## Appendix: Scale length and barrier contrast from threshold roll-off at low drain bias

### Data and unknowns

Four silicon nanosheet transistors differ in gate length $L$ alone. The threshold voltage $V_T$ of each, in the limit of vanishing drain bias, is listed below. The values are made for this exercise and rounded to the nearest 1 mV.

| Reading | $L$ (nm) | $V_T$ (mV) |
|---|---|---|
| $V_1$ | 12 | 257 |
| $V_p$ | 18 | 370 |
| $V_2$ | 24 | 403 |
| $V_4$ | 48 | 420 |

The subscripts 1, 2 and 4 give the length in multiples of the shortest one, $L_1$. These three readings determine three unknowns: the scale length $\lambda$, the barrier contrast $A$ defined below, and the long-channel threshold $V_\infty$. The reading $V_p$ is held back as a test.

### Model and conventions

The channel is n-type, and $\psi(x)$ is the electrostatic potential in the sheet at distance $x$ from the source end of the channel. A potential minimum is therefore a barrier for electrons. The premises are:

- The sheet is undoped, and mobile charge is left out of the electrostatics up to threshold.
- The sheet is wide, has thickness $t_s$ and relative permittivity $\varepsilon_r$, and faces one gate above and one below. The potential is taken as uniform through the thickness.
- Each gate insulator acts as a parallel-plate capacitor of thickness $t_i$ and relative permittivity $\kappa_i$. It enters through the length $d=t_i/\kappa_i$.
- Both channel ends are held at the potential $V_b$ when the drain bias vanishes.
- Threshold is the gate voltage at which the minimum of $\psi$ equals a fixed value $\psi_t<V_b$, the same for all lengths.

The gate voltage $V_G$ enters as $\psi_g=V_G-V_{FB}$, where $V_{FB}$ is a constant flat-band voltage. Gauss's law for a slice of the sheet balances the lateral flux against the flux through its two faces:

$$\varepsilon_r t_s\,\psi''=\frac{2(\psi-\psi_g)}{d},\qquad\text{so}\qquad \psi''=\frac{\psi-\psi_g}{\lambda^2},\qquad \lambda^2=\frac{\varepsilon_r t_s d}{2}. \tag{1}$$

With $\psi(0)=\psi(L)=V_b$ the solution is

$$\psi(x)=\psi_g+(V_b-\psi_g)\,\frac{\cosh[(x-L/2)/\lambda]}{\cosh[L/(2\lambda)]}. \tag{2}$$

The ratio of hyperbolic cosines lies between 0 and 1, so $\psi$ lies between $\psi_g$ and $V_b$. If $\psi_g\ge V_b$, the whole channel is at or above $V_b$ and hence above $\psi_t$. Threshold therefore requires $\psi_g<V_b$, and the minimum then sits at $x=L/2$. Setting it equal to $\psi_t$ gives

$$\psi_g\left(1-\frac{1}{\cosh[L/(2\lambda)]}\right)=\psi_t-\frac{V_b}{\cosh[L/(2\lambda)]}.$$

For $L\to\infty$ this becomes $\psi_g=\psi_t$, so $V_\infty=V_{FB}+\psi_t$. Solving for $\psi_g$ at finite $L$ and subtracting yields the roll-off law

$$V_T(L)=V_\infty-\frac{A}{\cosh[L/(2\lambda)]-1},\qquad A=V_b-\psi_t. \tag{3}$$

The thresholds depend on $V_b$, $\psi_t$ and $V_{FB}$ through $A$ and $V_\infty$. Raising $V_b$ and $\psi_t$ by the same amount and lowering $V_{FB}$ by that amount changes neither combination. The data therefore fix $A$ and $V_\infty$ but not the three potentials separately.

### Inversion in closed form

Let $y=\cosh[L_1/(2\lambda)]$, which exceeds 1. The double-argument formula gives the denominators of (3) at the three lengths:

$$y-1,\qquad 2(y^2-1),\qquad 8y^2(y^2-1).$$

Differences of readings remove $V_\infty$:

$$D_1=V_2-V_1=\frac{A(2y+1)}{2(y^2-1)},\qquad D_2=V_4-V_2=\frac{A(4y^2-1)}{8y^2(y^2-1)}.$$

Their ratio removes $A$ as well:

$$Q=\frac{D_1}{D_2}=\frac{4y^2}{2y-1},\qquad\text{or}\qquad 4y^2-2Qy+Q=0. \tag{4}$$

The derivative $dQ/dy=8y(y-1)/(2y-1)^2$ is positive for $y>1$, and $Q=4$ at $y=1$. Data that obey the model thus have $Q>4$. The two roots of the quadratic have sum $Q/2$ and product $Q/4$, so

$$(y_+-1)(y_--1)=1-\frac{Q}{4}<0.$$

One root lies above 1 and the other below. The admissible root and the three unknowns are

$$y=\frac{Q+\sqrt{Q(Q-4)}}{4},\qquad \lambda=\frac{L_1}{2\,\mathrm{arcosh}\,y}, \tag{5}$$

$$A=\frac{2(y^2-1)}{2y+1}\,D_1,\qquad V_\infty=V_1+\frac{A}{y-1}. \tag{6}$$

### Inferred values

The readings give $D_1$ = 146 mV and $D_2$ = 17 mV, hence $Q$ = 8.59 and $y$ = 3.72. Equations (5) and (6) then yield

- $\lambda$ = 3.02 nm,
- $A$ = 444 mV,
- $V_\infty$ = 420.3 mV.

The scale length also determines the insulator parameter $d$ once the sheet is specified. For an assumed thickness $t_s$ = 5 nm and the compiled static dielectric constant of silicon, $\varepsilon_r$ = 11.7 at 300 K (Ioffe Institute), equation (1) gives $d=2\lambda^2/(\varepsilon_r t_s)$ = 0.312 nm. This value belongs to the model sheet with that thickness.

### Bounds from rounding

Rounding moves each reading by at most half a step. While $D_1$ and $D_2$ stay positive, $Q$ rises with $V_2$ and falls with $V_1$ and $V_4$. Since $y$ rises with $Q$ and $\lambda$ falls with $y$, the extremes of $\lambda$ occur when $V_2$ is shifted by half a step in one direction and $V_1$ and $V_4$ by half a step in the other. With rounding step $s$, the extreme ratios are

$$Q_{\max}=\frac{D_1+s}{D_2-s},\qquad Q_{\min}=\frac{D_1-s}{D_2+s}.$$

The contrast $A$ has its extremes at the same two corners, because it increases with both $D_1$ and $y$. Without any linearisation, the bounds are

- $\lambda$ between 2.90 nm and 3.15 nm,
- $A$ between 399 mV and 493 mV.

The upper bound of $A$ belongs to the lower bound of $\lambda$, and conversely.

### Propagation of random errors

Now let the readings carry independent errors of zero mean and equal standard deviation $\sigma$, rounding included, with the assumed value $\sigma$ = 1 mV. To first order,

$$dQ=\frac{dD_1-Q\,dD_2}{D_2},\qquad dD_1-Q\,dD_2=-dV_1+(1+Q)\,dV_2-Q\,dV_4 .$$

From (4), $dy/dQ=(2y-1)^2/[8y(y-1)]$. From (5), $d\lambda/dy=-2\lambda^2/(L_1\sqrt{y^2-1})$. Multiplying these factors and using $1/D_2=Q/D_1$ gives

$$d\lambda=K\left[dV_1-(1+Q)\,dV_2+Q\,dV_4\right],\qquad K=\frac{\lambda^2\,y(2y-1)}{L_1(y-1)\sqrt{y^2-1}\;D_1}. \tag{7}$$

The squares of the three coefficients add up to $K^2\left[1+(1+Q)^2+Q^2\right]=2(1+Q+Q^2)\,K^2$, so

$$\sigma_\lambda=\sigma K\sqrt{2(1+Q+Q^2)}. \tag{8}$$

For $A$, differentiate (6) and define

$$g=\frac{2(y^2-1)}{2y+1},\qquad b=\frac{2y(2y-1)(y^2+y+1)}{(y-1)(2y+1)^2}.$$

Here $b$ is the product of $Q$, $dy/dQ$ and $dg/dy=4(y^2+y+1)/(2y+1)^2$. The result is

$$dA=-(g+b)\,dV_1+[g+b(1+Q)]\,dV_2-bQ\,dV_4. \tag{9}$$

For the long-channel threshold, write $V_\infty=V_1+hD_1$ with $h=2(y+1)/(2y+1)$, whose derivative is $-2/(2y+1)^2$. Then

$$dV_\infty=(1-h+k)\,dV_1+[h-k(1+Q)]\,dV_2+kQ\,dV_4,\qquad k=\frac{y(2y-1)}{(y-1)(2y+1)^2}. \tag{10}$$

The coefficients sum to 0 in (7) and (9) and to 1 in (10). A voltage offset common to all readings therefore shifts $V_\infty$ by its full amount and leaves $\lambda$ and $A$ unchanged.

The standard deviation of each result is $\sigma$ times the root of the summed squares of its coefficients:

| Quantity | Inferred value | Standard deviation |
|---|---|---|
| $\lambda$ (nm) | 3.02 | 0.17 |
| $A$ (mV) | 444 | 62 |
| $V_\infty$ (mV) | 420.3 | 1.1 |
| $d$ (nm) | 0.312 | 0.034 |

The last row uses $\sigma_d/d=2\sigma_\lambda/\lambda$, with $t_s$ and $\varepsilon_r$ taken as free of error.

Equation (7) also shows which reading limits the scale length. The variance shares of $V_1$, $V_2$ and $V_4$ are in the ratio $1:(1+Q)^2:Q^2$. They amount to 0.6 %, 55.2 % and 44.2 %. A more precise threshold at the shortest length, where the roll-off is largest, thus removes the smallest share of the variance of $\lambda$.

A finite change tests the linearisation. Raising $V_4$ by $\sigma$ and repeating the inversion changes $\lambda$ by 0.112 nm, while (7) gives 0.110 nm.

### Correlation and the held-back reading

The coefficients of each reading in (7) and (9) have opposite signs, so the errors of $\lambda$ and $A$ are negatively correlated. Their correlation coefficient is -0.998. This matters when the fitted law is used at another length $L_p$. With

$$f=\frac{1}{\cosh[L_p/(2\lambda)]-1},\qquad \frac{df}{d\lambda}=\frac{L_p}{2\lambda^2}\,\sinh\!\left(\frac{L_p}{2\lambda}\right)f^2,$$

the predicted threshold $V_\infty-Af$ has the error

$$dV_{\rm pred}=dV_\infty-f\,dA-A\,\frac{df}{d\lambda}\,d\lambda. \tag{11}$$

Inserting (7), (9) and (10) and collecting the coefficient of each reading before squaring keeps all covariances. At $L_p$ = 18 nm the prediction is 370.3 mV with a standard deviation of 1.4 mV. Adding the three terms of (11) as if they were independent would give 11.4 mV. The thresholds thus constrain the interpolated value more tightly than the separate errors of $\lambda$ and $A$ suggest.

The held-back reading differs from the prediction by -0.35 mV. Its own error is independent of the other three, so the expected standard deviation of this difference is $\sqrt{\sigma_{\rm pred}^2+\sigma^2}$ = 1.7 mV. The difference is smaller in magnitude, and the fourth reading is consistent with the roll-off law at this error level.

The held-back reading falls on the roll-off curve through the other three readings, on the bend between the steep drop at short lengths and the approach to $V_\infty$. The curve shows $V_T(L)$ from (3) with the inferred values $\lambda$ = 3.02 nm, $A$ = 444 mV and $V_\infty$ = 420.3 mV held fixed.

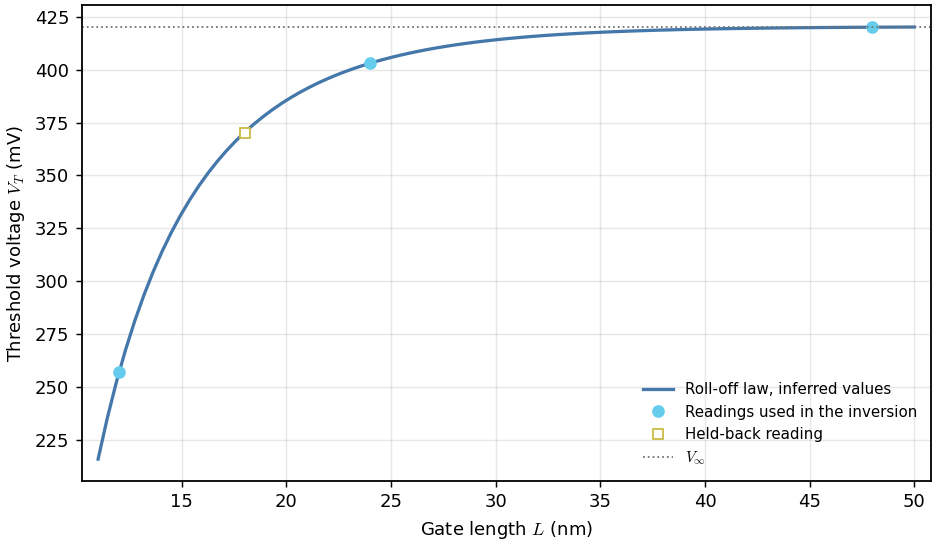

### Values behind the data

The readings were generated from (3) with $\lambda$ = 3 nm, $A$ = 450 mV and $V_\infty$ = 420 mV and then rounded. Both $\lambda$ and $A$ lie within the rounding bounds derived above. The inferred parameters reproduce $V_1$, $V_2$ and $V_4$ without residual, since three readings determine three unknowns. Their departure from the generating values is the rounding error carried through (5) and (6).